## The foil and the excitation error

**Student:** Bragg's law picks out one angle for each reflection. How can a foil give a whole pattern of spots when the beam runs along a zone axis, where none of the zero-layer planes is at its Bragg angle?

**Lecturer:** A finite thickness spreads each reflection over a range of angles. We will calculate that spread twice, first by adding scattered waves and then by finding the normal modes of the crystal.

A plane wave is $e^{2\pi i\mathbf k\cdot\mathbf r}$, with $k=1/\lambda$ and time factor $e^{-i\omega t'}$ at time $t'$. A reciprocal lattice vector has length $g=1/d$, where $d$ is the spacing of the diffracting planes. The electron has kinetic energy $E$, rest mass $m$ and charge $-e$, and it moves in an electrostatic potential $V$. We leave out spin and inelastic scattering, and take the Klein–Gordon equation without its term in $V^2$:

$$\nabla^2\psi+4\pi^2\,[k^2+U(\mathbf r)]\,\psi=0,\tag{1}$$

$$k^2=\frac{E(E+2mc^2)}{(hc)^2},\qquad U=\frac{2(E+mc^2)\,eV}{(hc)^2}.$$

The foil is a flat, perfect crystal filling $0<z<t$, unbounded sideways, with a zone axis along $z$. We replace $U$ by its average along that axis and set its mean to zero, so the model has no refraction. With $\boldsymbol\rho=(x,y)$,

$$U=\sum_{\mathbf g\ne0}U_g\,e^{2\pi i\mathbf g\cdot\boldsymbol\rho}$$

inside the foil, and $U=0$ outside. These vectors $\mathbf g$ lie in the plane of the foil and form the zero layer. Since $U$ is real, $U_{-g}=U_g^*$. We choose the origin so that $U_g>0$ for the reflection under study.

The incident wave has unit amplitude and wavevector $\mathbf k=(\mathbf k_\perp,k_z)$ with $k_z>0$. The intensity $I_g$ is the fraction of the incident current along $z$ that leaves in beam $\mathbf g$. Finally, define the excitation error and the extinction distance:

$$s_g=\frac{k^2-|\mathbf k+\mathbf g|^2}{2k_z}=-\frac{2\mathbf k_\perp\cdot\mathbf g+g^2}{2k_z},\qquad \xi_g=\frac{k_z}{|U_g|}.\tag{2}$$

**Student:** In what sense is $s_g$ an error?

**Lecturer:** The Ewald sphere has radius $k$ and its centre at $-\mathbf k$. The Bragg condition $|\mathbf k+\mathbf g|=k$ puts the point $\mathbf g$ on that sphere, and there $s_g=0$. The error is positive for a point inside the sphere and negative for a point outside. I will write $s$ when one reflection is meant.

## First route: adding singly scattered waves

**Lecturer:** Write $\psi=e^{2\pi i\mathbf k\cdot\mathbf r}+\psi_1$ and drop the product $U\psi_1$ from (1). This is the first Born approximation:

$$(\nabla^2+4\pi^2k^2)\,\psi_1=-4\pi^2U\,e^{2\pi i\mathbf k\cdot\mathbf r}.$$

The source is a sum of lateral plane waves, so we put

$$\psi_1=\sum_{\mathbf g}u_g(z)\,e^{2\pi i(\mathbf k_\perp+\mathbf g)\cdot\boldsymbol\rho}.$$

Each coefficient then obeys its own equation,

$$u_g''+4\pi^2\kappa^2u_g=-4\pi^2U_g\,e^{2\pi ik_zz}\quad(0<z<t),\tag{3}$$

with zero on the right outside the foil. Here

$$\kappa^2=k^2-|\mathbf k_\perp+\mathbf g|^2=k_z^2+2k_zs,$$

and we take a propagating beam, with $\kappa$ real and positive.

**Student:** Equation (3) is of second order, and you have given no boundary conditions.

**Lecturer:** The scattered waves must travel away from their sources. The outgoing Green function is

$$G(z)=\frac{i}{4\pi\kappa}\,e^{2\pi i\kappa|z|}.$$

It solves the homogeneous equation for $z\ne0$, and its slope jumps by $-1$ at the origin, so $G''+4\pi^2\kappa^2G=-\delta(z)$. Therefore

$$u_g(z)=4\pi^2U_g\int_0^tG(z-z')\,e^{2\pi ik_zz'}\,dz'.$$

Beyond the exit face, $z>z'$ for every source point. With $\sigma=\kappa-k_z$,

$$u_g=\frac{i\pi U_g}{\kappa}\,e^{2\pi i\kappa z}\int_0^te^{-2\pi i\sigma z'}dz'=\frac{i\pi U_g}{\kappa}\,e^{2\pi i\kappa z}\,e^{-i\pi\sigma t}\,\frac{\sin\pi t\sigma}{\pi\sigma}.\tag{4}$$

The current of a plane wave along $z$ is proportional to its squared amplitude times the $z$ component of its wavevector. Hence

$$I_g=\frac{\kappa}{k_z}|u_g|^2=\frac{\pi^2|U_g|^2}{\kappa k_z}\,\frac{\sin^2\pi t\sigma}{(\pi\sigma)^2}.\tag{5}$$

**Student:** You have a diffracted beam although $|\mathbf k+\mathbf g|\ne k$. That seems to violate energy conservation.

**Lecturer:** The outgoing wavevector is $(\mathbf k_\perp+\mathbf g,\kappa)=\mathbf k+\mathbf g+\sigma\hat{\mathbf z}$, and its length is $k$. The two faces break translation symmetry along $z$, so the foil can supply the extra component $\sigma$. The integral in (4) is the Fourier transform of the slab. It draws each reciprocal lattice point out into a rod along the foil normal, the *relrod*, and the sphere cuts this rod at the signed distance $\sigma$ from its centre.

**Student:** But (5) contains $\sigma$, and you defined $s$.

**Lecturer:** Insert $\kappa=k_z+\sigma$ into $\kappa^2=k_z^2+2k_zs$ to get

$$s=\sigma+\frac{\sigma^2}{2k_z}.\tag{6}$$

If $|\sigma|\ll k_z$, we may put $\kappa=k_z$ and $\sigma=s$ in the prefactors of (5). Making the same replacement inside the sine changes its argument by $\pi t\sigma^2/2k_z$, which must also be small compared with 1. Under these two conditions,

$$\boxed{I_g=\left(\frac{\pi}{\xi_g}\right)^2\frac{\sin^2\pi ts}{(\pi s)^2}}\tag{7}$$

This is the kinematic rocking curve.

## Second route: two Bloch waves

**Student:** At $s=0$ your formula gives $(\pi t/\xi_g)^2$. For $t>\xi_g/\pi$ the foil sends out more electrons than it receives.

**Lecturer:** The first route lets the incident wave feed the diffracted one without being weakened. So start again from (1), and this time make no expansion in $U$. Keep two beams, $0$ and $\mathbf g$, and look for modes of the crystal that have the incident lateral wavevector:

$$\psi=\left(C_0+C_g\,e^{2\pi i\mathbf g\cdot\mathbf r}\right)e^{2\pi i(\mathbf k+\gamma\hat{\mathbf z})\cdot\mathbf r}.$$

Substitute this into (1) and collect the coefficients of the two plane waves. With (2),

$$(-2k_z\gamma-\gamma^2)\,C_0+U_{-g}C_g=0,$$

$$U_gC_0+(2k_zs-2k_z\gamma-\gamma^2)\,C_g=0.$$

We keep the forward-travelling modes, with $|\gamma|\ll k_z$, and drop $\gamma^2$. Division by $2k_z$ leaves an eigenvalue problem:

$$\begin{pmatrix}0&1/2\xi_g\\1/2\xi_g&s\end{pmatrix}\begin{pmatrix}C_0\\C_g\end{pmatrix}=\gamma\begin{pmatrix}C_0\\C_g\end{pmatrix}.\tag{8}$$

Its characteristic equation is $\gamma^2-s\gamma-1/(4\xi_g^2)=0$, with roots

$$\gamma_\pm=\frac{s\pm s_{\rm eff}}{2},\qquad s_{\rm eff}=\sqrt{s^2+\xi_g^{-2}}.$$

Define an angle $\beta$ between $0$ and $\pi$ by $\cos\beta=s/s_{\rm eff}$ and $\sin\beta=1/(\xi_gs_{\rm eff})$. The normalised eigenvectors are then

$$\mathbf v_+=\begin{pmatrix}\sin(\beta/2)\\\cos(\beta/2)\end{pmatrix},\qquad \mathbf v_-=\begin{pmatrix}\cos(\beta/2)\\-\sin(\beta/2)\end{pmatrix}.$$

**Student:** Each mode has a fixed share of the diffracted beam at every depth. Where does the thickness come in?

**Lecturer:** It comes in through their relative phase. With backward waves omitted, the entrance condition is that the beam amplitudes $(\phi_0,\phi_g)$ equal $(1,0)$ at $z=0$. That vector is $\sin(\beta/2)\,\mathbf v_++\cos(\beta/2)\,\mathbf v_-$. Each mode advances with its own factor $e^{2\pi i\gamma_\pm z}$, so at the exit face

$$\phi_g=\sin\frac\beta2\cos\frac\beta2\left(e^{2\pi i\gamma_+t}-e^{2\pi i\gamma_-t}\right)=i\,e^{i\pi st}\,\frac{\sin\pi ts_{\rm eff}}{\xi_gs_{\rm eff}}.\tag{9}$$

For $|s|\ll k_z$ the two beams carry the same current per unit squared amplitude, and

$$I_g^{(2)}=\left(\frac{\pi}{\xi_g}\right)^2\frac{\sin^2\pi ts_{\rm eff}}{(\pi s_{\rm eff})^2}.\tag{10}$$

The matrix in (8) is Hermitian, so $|\phi_0|^2+|\phi_g|^2=1$ at every depth. At $s=0$ the intensity is $\sin^2(\pi t/\xi_g)$, which cannot exceed 1.

Now let $1/\xi_g\to0$ at fixed $s$ and $t$. Then $s_{\rm eff}\to|s|$, and the leading term of (10) is (7).

**Student:** Equal intensities could hide different phases.

**Lecturer:** Then compare the amplitudes. In this limit (9) becomes

$$\phi_g=\frac{i\pi}{\xi_g}\,e^{i\pi st}\,\frac{\sin\pi ts}{\pi s}.$$

In the first route the same quantity is $u_g(t)\,e^{-2\pi ik_zt}$. Put $\kappa=k_z$ in the prefactor of (4) and $\sigma=s$, and you obtain this expression, phase included. The oscillation that arose as interference between depths appears here as a beat between two modes.

## The rocking curve and the zone axis

**Student:** What does (7) say about the width of a reflection?

**Lecturer:** Introduce

$$p=\frac{\pi t}{\xi_g},\qquad x=\pi ts,\qquad \operatorname{sinc}x=\frac{\sin x}{x},$$

where $x$ from now on denotes this phase. Then $I_g=p^2\operatorname{sinc}^2x$. The peak height is $p^2$, and the zeros lie at $s=n/t$ for nonzero integers $n$. The central maximum is bounded by the first zeros,

$$s=\pm\frac1t.$$

There the phase in the integral of (4) runs through one full turn, so each slice of the foil cancels the slice $t/2$ deeper.

Solving $\operatorname{sinc}^2x=1/2$ gives a full width at half maximum of 0.886$/t$. The first side maxima follow from $\tan x=x$. They lie at $|s|$ = 1.43$/t$ and reach 4.72 % of the peak. Since $\int_{-\infty}^{\infty}\operatorname{sinc}^2x\,dx=\pi$, the area under the curve at fixed $\xi_g$ is $\int I_g\,ds=\pi^2t/\xi_g^2$.

**Student:** When I rock the foil I set an angle. How do I get $s$ from it?

**Lecturer:** Tilt the beam by $\theta$ from the normal towards $-\mathbf g$, so that $\mathbf k_\perp\cdot\mathbf g=-kg\sin\theta$ and $k_z=k\cos\theta$. Equation (2) gives

$$s=\frac{g\,(\sin\theta-\sin\theta_B)}{\cos\theta},\qquad \sin\theta_B=\frac{\lambda g}{2}.$$

To first order in the departure from the Bragg angle, $s=g(\theta-\theta_B)$. The first zeros are then at $\theta-\theta_B=\pm1/(gt)=\pm d/t$.

On the zone axis $\theta=0$, and

$$s_g=-\frac{\lambda g^2}{2}.\tag{11}$$

Every zero-layer point other than the origin lies outside the sphere. A spot is still within its central maximum if $|s_g|<1/t$, that is, for

$$g<g_{\max}=\sqrt{\frac{2}{\lambda t}}.\tag{12}$$

This answers your first question: the sphere cuts the central maxima of all these rods at once.

**Student:** Equation (11) describes a paraboloid. How much have you lost by using it for the sphere?

**Lecturer:** Use the zero of (5) instead, $\sigma=-1/t$. Then $\kappa=k-1/t$, and

$$g^2=k^2-\kappa^2=\frac{2}{\lambda t}\left(1-\frac{\lambda}{2t}\right).$$

The relative change in $g_{\max}^2$ is $\lambda/2t$.

**Student:** How many rings does (12) admit for a thin platelet?

**Lecturer:** Take a model platelet of a face-centred cubic contact metal with (111) faces. Its lattice parameter is assumed to be $a$ = 0.4 nm, so the numbers that follow belong to the model. Let it be 3 stacking periods thick, each of length $\sqrt3\,a$, which gives $t$ = 2.08 nm. At $E$ = 200 keV the wavelength is 0.00251 nm, and $g_{\max}$ = 19.6 nm$^{-1}$.

The face-centred lattice has reflections with indices $H,K,L$ all even or all odd. The zero layer of the [111] zone requires $H+K+L=0$, which rules out the odd ones. With $g=\sqrt{H^2+K^2+L^2}/a$, the first five rings are:

| Reflection type | $g$ (nm$^{-1}$) | $t\lvert s_g\rvert$ | $\operatorname{sinc}^2x$ |
|---|---|---|---|
| $2\bar20$ | 7.07 | 0.130 | 0.945 |
| $4\bar2\bar2$ | 12.2 | 0.391 | 0.588 |
| $4\bar40$ | 14.1 | 0.521 | 0.371 |
| $6\bar4\bar2$ | 18.7 | 0.912 | 0.00903 |
| $6\bar60$ | 21.2 | 1.17 | 0.0197 |

Four rings lie within the central maximum, and the fifth has passed the first zero. The last column is the shape factor, which must be multiplied by each ring's own $p^2$ to give its intensity. For the first ring the Bragg angle is 0.00887 rad, smaller than the angular half-width $d/t$ = 0.0680 rad.

## What each route assumes

**Student:** Both routes reach (7), but they discard different things. What does each need?

**Lecturer:** They share equation (1), the flat, perfect, laterally unbounded slab, and the real, averaged potential with zero mean.

The first route adds single scattering. It admits any number of reflections, but treats each as if the others were absent. Because it leaves the incident wave undepleted, it requires $\sum_gI_g\ll1$. The small-angle conditions $|\sigma|\ll k_z$ and $\pi t\sigma^2/2k_z\ll1$ enter afterwards, between (5) and (7). For the first ring of our platelet those two formulas differ by 0.015 %.

The second route keeps scattering to all orders between two beams and omits every other beam. It assumes forward propagation from the start. Dropping $\gamma^2$ shifts each $\gamma$ by $\gamma^2/2k_z$, so it needs $\pi t\gamma^2/k_z\ll1$ as well as $|\gamma|\ll k_z$. Weak coupling enters at its last step, from (10) to (7).

**Student:** A real coupling does not tend to zero. How weak must it be?

**Lecturer:** Apart from a common phase, the two amplitudes are $p\operatorname{sinc}x$ and $p\operatorname{sinc}X$, where $X=\sqrt{x^2+p^2}$. From $\operatorname{sinc}y=\int_0^1\cos(yv)\,dv$ and $|\sin(yv)|\le|y|v$, the slope of $\operatorname{sinc}y$ is at most $|y|/3$ in magnitude. Integrating between $|x|$ and $X$ gives

$$|\operatorname{sinc}X-\operatorname{sinc}x|\le\frac{|X^2-x^2|}{6}.\tag{13}$$

The amplitude error is thus at most a fraction $p^2/6$ of the kinematic peak amplitude. Within the two-beam model, $\pi t/\xi_g\ll1$ secures the whole curve on the scale of its peak.

**Student:** Far from the Bragg condition the beam is weak whatever the thickness. Surely $|s|\xi_g\gg1$ is enough as well?

**Lecturer:** It is enough for the envelope. With $w=|s|\xi_g=|x|/p$, the envelope of (7) is $1/w^2$ and that of (10) is $1/(1+w^2)$. The fringes need more. Since $1-|x|/X\le1/(2w^2)$ and $X-|x|\le p/(2w)$,

$$p\,|\operatorname{sinc}X-\operatorname{sinc}x|\le\frac1w\left(\frac{1}{2w^2}+\frac{p}{2w}\right).\tag{14}$$

The second term is the bound on the fringe shift, and it grows with thickness. The error is small on the scale of the amplitude envelope $1/w$ when

$$|s|\xi_g\gg1\quad\text{and}\quad\frac{\pi t}{2|s|\xi_g^2}\ll1.$$

To see that the second condition matters, take $w$ = 5 and $t/\xi_g$ = 5. Then $ts$ is an integer and (7) gives zero. Equation (10) gives 0.0385, within one per cent of its envelope.

**Student:** Those bounds concern two beams. On the [111] axis six first-ring beams have the same excitation error, so you cannot keep one and discard five.

**Lecturer:** Then keep all six with the incident beam. Let the six first-ring coefficients of $U$ equal $k/\xi_g$, and set the others to zero. Each ring beam now couples to the incident beam and to its two neighbours on the ring, because neighbours differ by a first-ring vector. The entrance condition has sixfold symmetry, so the six share one amplitude $C$:

$$\gamma C_0=\frac{6C}{2\xi_g},\qquad \gamma C=\frac{C_0}{2\xi_g}+\left(s+\frac1{\xi_g}\right)C.$$

In the variables $C_0$ and $\sqrt6\,C$ this is (8), with $\sqrt6/\xi_g$ in place of $1/\xi_g$ in the coupling and $s+1/\xi_g$ in place of $s$. Dividing the ring's intensity among its six beams gives

$$I_g^{(7)}=p^2\operatorname{sinc}^2X_7,\qquad X_7^2=(x+p)^2+6p^2.\tag{15}$$

By (13), the modulus of the amplitude now departs from its kinematic value by at most a fraction $|2px+7p^2|/6$ of the peak amplitude. The term linear in $p$ comes from scattering through a neighbour, which neither route included. Within the central maximum $|x|<\pi$, so $p\to0$ still recovers (7).

Assume $\xi_g$ = 30 nm for the first ring of the model platelet, so that $p$ = 0.218. On the axis, the kinematic intensity is 0.0448 per spot, the two-beam value is 0.0441 and the seven-beam value is 0.0425. The seven-beam value lies further from (7) than the two-beam value does.

For a platelet of 15 periods, $t$ = 10.4 nm and $p$ = 1.09. The first ring still satisfies (12), but (7) assigns its six spots a total of 1.34 times the incident current, whereas (15) gives 0.0817. Condition (12) therefore locates a spot on its relrod, and the kinematic value of its intensity requires weak coupling in addition.

Up to what thickness can we trust the kinematic intensity on the zone axis? The figure follows one first-ring spot as $t$ grows, at $E$ = 200 keV and $\xi_g$ = 30 nm: (7), (10) and (15) are still close at $t$ = 2.08 nm, but they part within the next few nanometres. Both (7) and (10) rise above $1/6$, the most that each of six equal beams can carry, whereas the seven-beam curve stays below that limit and returns to zero at 11.5 nm, well before the kinematic zero at $1/|s_g|$ = 15.9 nm.

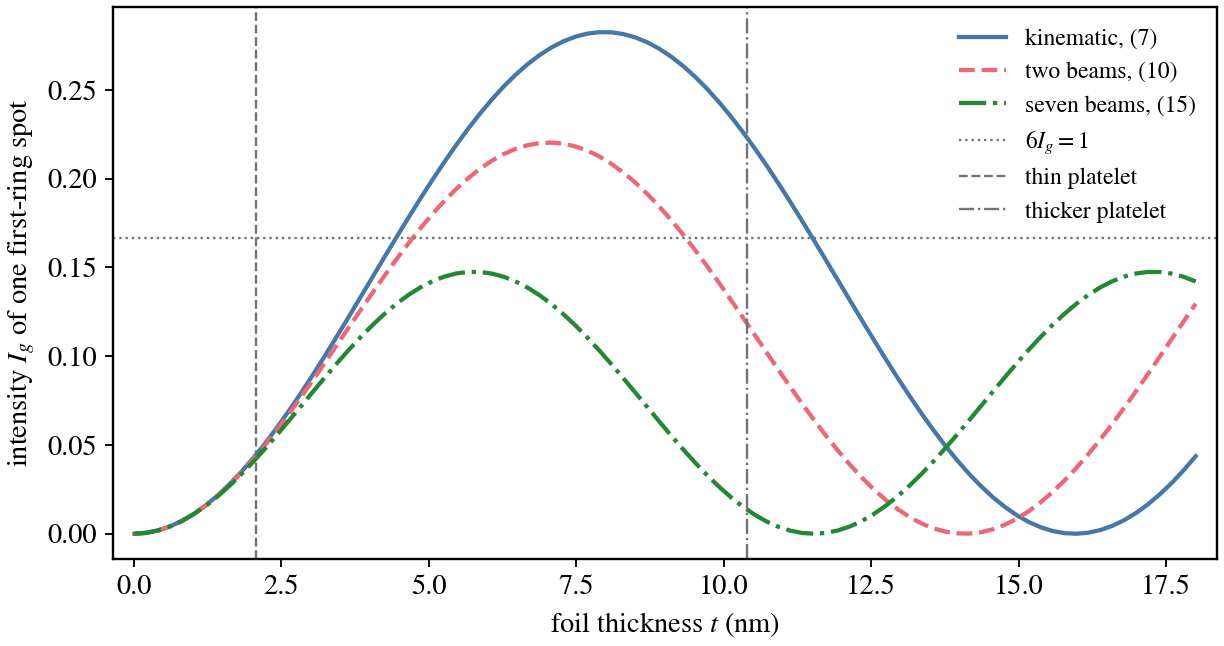

